\section{Square-root law for short heating pulses}

The depth $x$ is measured into a solid from its surface $x=0$, and $\theta$ is the temperature rise above a uniform initial temperature. The solid is isotropic, with constant conductivity $k$, density $\rho$ and specific heat $c$. Its diffusivity is $\alpha=k/(\rho c)$. The flux $q$ is the power per area that is absorbed at the surface itself, and the surface loses no heat to its surroundings.

\subsection*{Problem 1. One instantaneous deposit}

An energy $\varepsilon$ per area is deposited at $t=0$ on the surface of the half-space $x>0$, evenly over the whole surface. Find $\theta(x,t)$ for $t>0$.

\paragraph{Solution.} Fourier's law gives the heat flux $j=-k\,\partial\theta/\partial x$. The energy balance $\rho c\,\partial\theta/\partial t=-\partial j/\partial x$ then becomes
\begin{equation}
\frac{\partial\theta}{\partial t}=\alpha\frac{\partial^2\theta}{\partial x^2}. \label{eq:heat}
\end{equation}
The data $\varepsilon$, $\rho c$ and $\alpha$ supply no fixed length, so depth is measured in units of $\sqrt{\alpha t}$. The stored energy stays equal to $\varepsilon$, which fixes the prefactor of the trial form
\begin{equation}
\theta=\frac{\varepsilon}{\rho c\sqrt{\alpha t}}\,f(\eta),\qquad
\eta=\frac{x}{\sqrt{\alpha t}},\qquad \int_0^\infty f\,d\eta=1 .
\end{equation}
Insertion into \eqref{eq:heat} gives
\begin{equation}
f''=-\tfrac12\,(f+\eta f')=-\tfrac12\,(\eta f)' .
\end{equation}
One integration yields $f'+\eta f/2=\text{const}$. After the deposit no heat crosses the surface, so $f'(0)=0$ and the constant is zero. Hence $f=A\,e^{-\eta^2/4}$. Since $\int_0^\infty e^{-\eta^2/4}d\eta=\sqrt\pi$, the normalisation gives $A=1/\sqrt\pi$, and
\begin{equation}
\theta(x,t)=\frac{\varepsilon}{\rho c\sqrt{\pi\alpha t}}\;e^{-x^2/(4\alpha t)} . \label{eq:kernel}
\end{equation}
For fixed $x>0$ this tends to zero as $t\to0$ while the stored energy remains $\varepsilon$, so the energy starts at the surface as required.

\subsection*{Problem 2. Constant flux}

A constant flux $q$ is switched on at $t=0$ over the whole surface. Find the surface rise, the flux at depth $x$ and the temperature profile.

\paragraph{Solution.} Equation \eqref{eq:heat} is linear, so the flux acts as a sequence of deposits $q\,ds$. Let $s$ be the time elapsed since a deposit. Summing \eqref{eq:kernel} over all deposits gives
\begin{equation}
\theta(x,t)=\frac{q}{\rho c\sqrt{\pi\alpha}}\int_0^t \frac{e^{-x^2/(4\alpha s)}}{\sqrt s}\,ds . \label{eq:super}
\end{equation}
At $x=0$ the integral is $2\sqrt t$. With $\rho c\sqrt\alpha=\sqrt{k\rho c}$ the surface rise is
\begin{equation}
\boxed{\;\theta_0(t)=2q\sqrt{\frac{t}{\pi k\rho c}}\;} \label{eq:law}
\end{equation}

To confirm the boundary condition, differentiate \eqref{eq:super} at $x>0$ and substitute $u=x/(2\sqrt{\alpha s})$:
\begin{equation}
j(x,t)=q\,\frac{2}{\sqrt\pi}\int_{x/(2\sqrt{\alpha t})}^{\infty}e^{-u^2}du
=q\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{\alpha t}}\right). \label{eq:flux}
\end{equation}
As $x\to0$ the flux tends to $q$ at every $t>0$. Since $\theta$ vanishes at great depth, $\theta=k^{-1}\int_x^\infty j\,dx'$. With
\begin{equation}
\operatorname{ierfc}(z)=\int_z^\infty\operatorname{erfc}(u)\,du
=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}(z)
\end{equation}
the profile is
\begin{equation}
\theta(x,t)=\frac{2q\sqrt{\alpha t}}{k}\,
\operatorname{ierfc}\!\left(\frac{x}{2\sqrt{\alpha t}}\right). \label{eq:profile}
\end{equation}
At the depth $x=\sqrt{\alpha t}$ the rise is 0.354 of the surface rise.

The solution is unique among those that decay with depth fast enough for the following integrals to exist. The difference $w$ of two such solutions starts at zero and has no surface flux, so integration by parts gives
\begin{equation}
\frac{d}{dt}\int_0^\infty\frac{w^2}{2}\,dx=-\alpha\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2dx\le0 .
\end{equation}
The integral on the left starts at zero and cannot become negative, hence $w=0$.

Comparison of \eqref{eq:super} with \eqref{eq:profile} also supplies an integral for the next problems. For $z>0$,
\begin{equation}
\frac{1}{2\sqrt t}\int_0^t\frac{e^{-z^2t/s}}{\sqrt s}\,ds=\sqrt\pi\,\operatorname{ierfc}(z). \label{eq:int}
\end{equation}

\subsection*{Problem 3. End of the pulse}

The flux is constant for $0<t<\tau$ and zero afterwards. Find the peak surface rise at fixed absorbed energy per area $\Phi=q\tau$, and the time at which the surface rise has fallen to half its peak.

\paragraph{Solution.} Switching off is the addition of a flux $-q$ that starts at $\tau$. For $t>\tau$,
\begin{equation}
\theta(0,t)=\frac{2q}{\sqrt{\pi k\rho c}}\left(\sqrt t-\sqrt{t-\tau}\right). \label{eq:cool}
\end{equation}
The bracket has the derivative $\frac12\,(t^{-1/2}-(t-\tau)^{-1/2})<0$. The surface therefore heats until $\tau$ and cools from then on, with the peak
\begin{equation}
\theta_{\rm p}=2q\sqrt{\frac{\tau}{\pi k\rho c}}=\frac{2\Phi}{\sqrt{\pi k\rho c\,\tau}} .
\end{equation}
At fixed $\Phi$, a pulse four times as long halves the peak.

For the half-peak time put $u=t/\tau$. The condition is $\sqrt u-\sqrt{u-1}=\frac12$. The product of $\sqrt u-\sqrt{u-1}$ and $\sqrt u+\sqrt{u-1}$ is 1, so the sum of the roots is 2. Adding the two relations gives $\sqrt u=\frac54$, hence
\begin{equation}
t_{1/2}=\frac{25}{16}\,\tau . \label{eq:half}
\end{equation}

\subsection*{Problem 4. Finite thickness}

Replace the half-space by a layer $0<x<L$, still heated evenly over its whole front. Treat two back faces: an insulated one, and one held at the initial temperature. By what factor does the front rise differ from \eqref{eq:law}?

\paragraph{Solution.} Place copies of the deposit \eqref{eq:kernel} at $x=2mL$ for all integers $m$:
\begin{equation}
\theta_\pm=\frac{\varepsilon}{\rho c\sqrt{\pi\alpha s}}\sum_{m=-\infty}^{\infty}(\pm1)^m e^{-(x-2mL)^2/(4\alpha s)} .
\end{equation}
Both sums are even in $x$, so no heat crosses the front after the deposit. Reflection at $x=L$ exchanges $m$ with $1-m$. The upper sign makes the sum even about $L$, which gives an insulated back. The lower sign makes it odd about $L$, which gives $\theta=0$ there. The added copies lie outside the layer, so the initial deposit is unchanged.

At $x=0$ the half-space result is multiplied by
\begin{equation}
B_\pm(s)=1+2\sum_{n=1}^\infty(\pm1)^n e^{-n^2L^2/(\alpha s)} . \label{eq:B}
\end{equation}
Integrating over the deposits with \eqref{eq:int}, where $z=nL/\sqrt{\alpha t}$, gives the ratio of the front rise to $\theta_0(t)$:
\begin{equation}
R_\pm=1+2\sqrt\pi\sum_{n=1}^\infty(\pm1)^n\operatorname{ierfc}\!\left(\frac{nL}{\sqrt{\alpha t}}\right). \label{eq:R}
\end{equation}
Define the thickness term
\begin{equation}
S(y)=2\sqrt\pi\sum_{n=1}^\infty\operatorname{ierfc}(ny),\qquad y=\frac{L}{\sqrt{\alpha t}} . \label{eq:S}
\end{equation}
The insulated back raises the front temperature by the fraction $S$. For the cold back the series alternates with decreasing terms, so the front temperature is lowered by a fraction no greater than $S$.

Since $\operatorname{ierfc}$ decreases, $S$ decreases with $y$. With twelve terms of the sum, $S$ equals 1 percent at $y=$ 1.77. A layer thicker than 1.77 times $\sqrt{\alpha t}$ thus departs from \eqref{eq:law} by less than 1 percent.

The plot below shows the front rise under constant flux, in units of $qL/k$, against $\alpha t/L^2$ for the two back faces and for the half-space. The three curves run together at short times, and up to the vertical line at $\alpha t/L^2=$ 0.320 both layers follow the square-root law to within 1 percent. Later the front of the insulated layer heats faster than the law predicts, while the front of the layer with the cold back levels off.

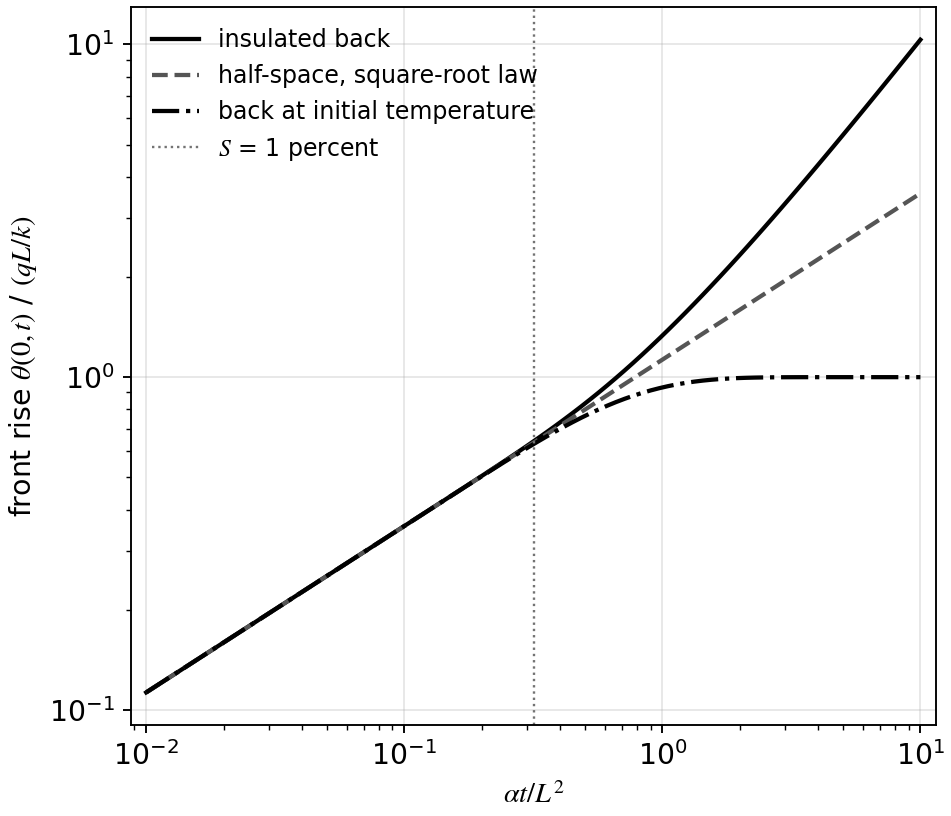

\subsection*{Problem 5. Finite source}

The flux $q$ now enters evenly over a region $A$ of the front and is zero elsewhere. The layer is laterally unbounded. Bound the deviation from \eqref{eq:law} at a surface point whose distance from the edge of $A$ is $d$, with the point inside $A$.

\paragraph{Solution.} In three dimensions $\partial\theta/\partial t=\alpha\nabla^2\theta$. The lateral spreading of a point deposit is described by
\begin{equation}
g(r,s)=\frac{e^{-r^2/(4\alpha s)}}{4\pi\alpha s},\qquad \int_0^\infty g\,2\pi r\,dr=1,
\end{equation}
which solves the two-dimensional heat equation. The product of $g$ and a solution in depth solves the three-dimensional one. A deposit over $A$ therefore multiplies the surface rise by the weight $W(s)=\int_A g\,dA$, with $r$ measured from the chosen point. The region contains the disc of radius $d$ about that point, so
\begin{equation}
1-e^{-d^2/(4\alpha s)}\le W(s)\le1 . \label{eq:W}
\end{equation}
The left side is the integral of $g$ over the disc, and it equals $W$ at the centre of a disc-shaped source.

The surface rise in the layer, divided by $\theta_0(t)$, is
\begin{equation}
R=\frac{1}{2\sqrt t}\int_0^t\frac{B_\pm(s)\,W(s)}{\sqrt s}\,ds . \label{eq:RW}
\end{equation}
For the insulated back $B_+\ge1$, so
\begin{equation}
-(1-W)\le B_+W-1\le B_+-1 .
\end{equation}
For the cold back the alternating series \eqref{eq:B} gives $B_-\le1$ and $1-B_-\le2e^{-L^2/(\alpha s)}\le B_+-1$. Therefore
\begin{equation}
0\le1-B_-W=(1-B_-)+B_-(1-W)\le(B_+-1)+(1-W).
\end{equation}
Integration with \eqref{eq:int} bounds both cases:
\begin{equation}
|R-1|\le S\!\left(\frac{L}{\sqrt{\alpha t}}\right)+\sqrt\pi\,
\operatorname{ierfc}\!\left(\frac{d}{2\sqrt{\alpha t}}\right). \label{eq:bound}
\end{equation}
The last term equals 1 percent at $d=$ 3.21 $\sqrt{\alpha t}$ and decreases for larger $d$.

The length $d$ is a distance from the edge, and the width of the source alone does not replace it. If $A$ is half of the plane, symmetry gives $W=\frac12$ on its straight edge. The rise there is half of that far inside the source, however short the time. The square-root law \eqref{eq:law} thus holds at points where $\sqrt{\alpha t}$ is much smaller than both $L$ and $d$.

\subsection*{Problem 6. A metal pad under a laser pulse}

A laser pulse of 100 ns heats a model metal pad. The assumed conductivity is 400 W\,m$^{-1}$\,K$^{-1}$, and the assumed heat capacity per volume $\rho c$ is 3.5 × 10⁶ J\,m$^{-3}$\,K$^{-1}$. The absorbed flux is assumed constant during the pulse at 10¹⁰ W\,m$^{-2}$, over a disc of assumed radius 15 $\mu$m. The pad is treated as a laterally unbounded layer of assumed thickness 8 $\mu$m.

(a) Find the rise at the centre of the disc. (b) Bound the error of the square-root law. (c) Repeat the calculation for a pad of assumed thickness 2 $\mu$m, made of the same model metal and lit with the same flux over its whole front, with insulated sides and back.

\paragraph{Solution.} (a) The diffusivity is 1.14 cm$^2$\,s$^{-1}$, and the absorbed energy per area is 0.100 J\,cm$^{-2}$. Equation \eqref{eq:law} gives the following rises during the pulse.

\begin{center}
\begin{tabular}{lll}
time & $\sqrt{\alpha t}$ ($\mu$m) & $\theta_0$ (K)\\
\hline
$\tau/100$ & 0.338 & 9.54\\
$\tau/25$ & 0.676 & 19.1\\
$\tau/4$ & 1.69 & 47.7\\
$\tau$ & 3.38 & 95.4
\end{tabular}
\end{center}

The peak rise of the model pad is 95.4 K. In a half-space of the same metal, heated over its whole surface, the rise would return to half of this value at 156 ns by \eqref{eq:half}.

(b) At the centre $d$ equals the disc radius. At the end of the pulse $L/\sqrt{\alpha\tau}$ is 2.37 and $d/(2\sqrt{\alpha\tau})$ is 2.22. The two terms of \eqref{eq:bound} are 5.3 × 10⁻⁴ from the thickness and 5.8 × 10⁻⁴ from the source edge. Their sum is below 1 percent, and it limits the error in the peak rise to 0.11 K. This bound covers both an insulated back and a back held at the initial temperature. Both terms grow with time, so the bound at $\tau$ also limits the relative error at every earlier time in the pulse.

(c) With insulated sides and an evenly lit front, the heat flow is one-dimensional and $W=1$. The ratio $L/\sqrt{\alpha\tau}$ is now 0.592, and \eqref{eq:R} gives $R_+=$ 1.67. The front of the thin pad therefore rises by 160 K, while the square-root law would predict 95.4 K. From the 1 percent condition of Problem 4, the law holds to that accuracy in the thin pad up to
\begin{equation}
t=\frac{L^2}{\alpha y_1^2},
\end{equation}
where $y_1$ is the value of $y$ at which $S=1$ percent. This time is 11.2 ns, which is shorter than the pulse. For the law to hold to 1 percent through the whole pulse, an evenly lit pad of this metal needs a thickness of at least $y_1\sqrt{\alpha\tau}$, which is 5.98 $\mu$m.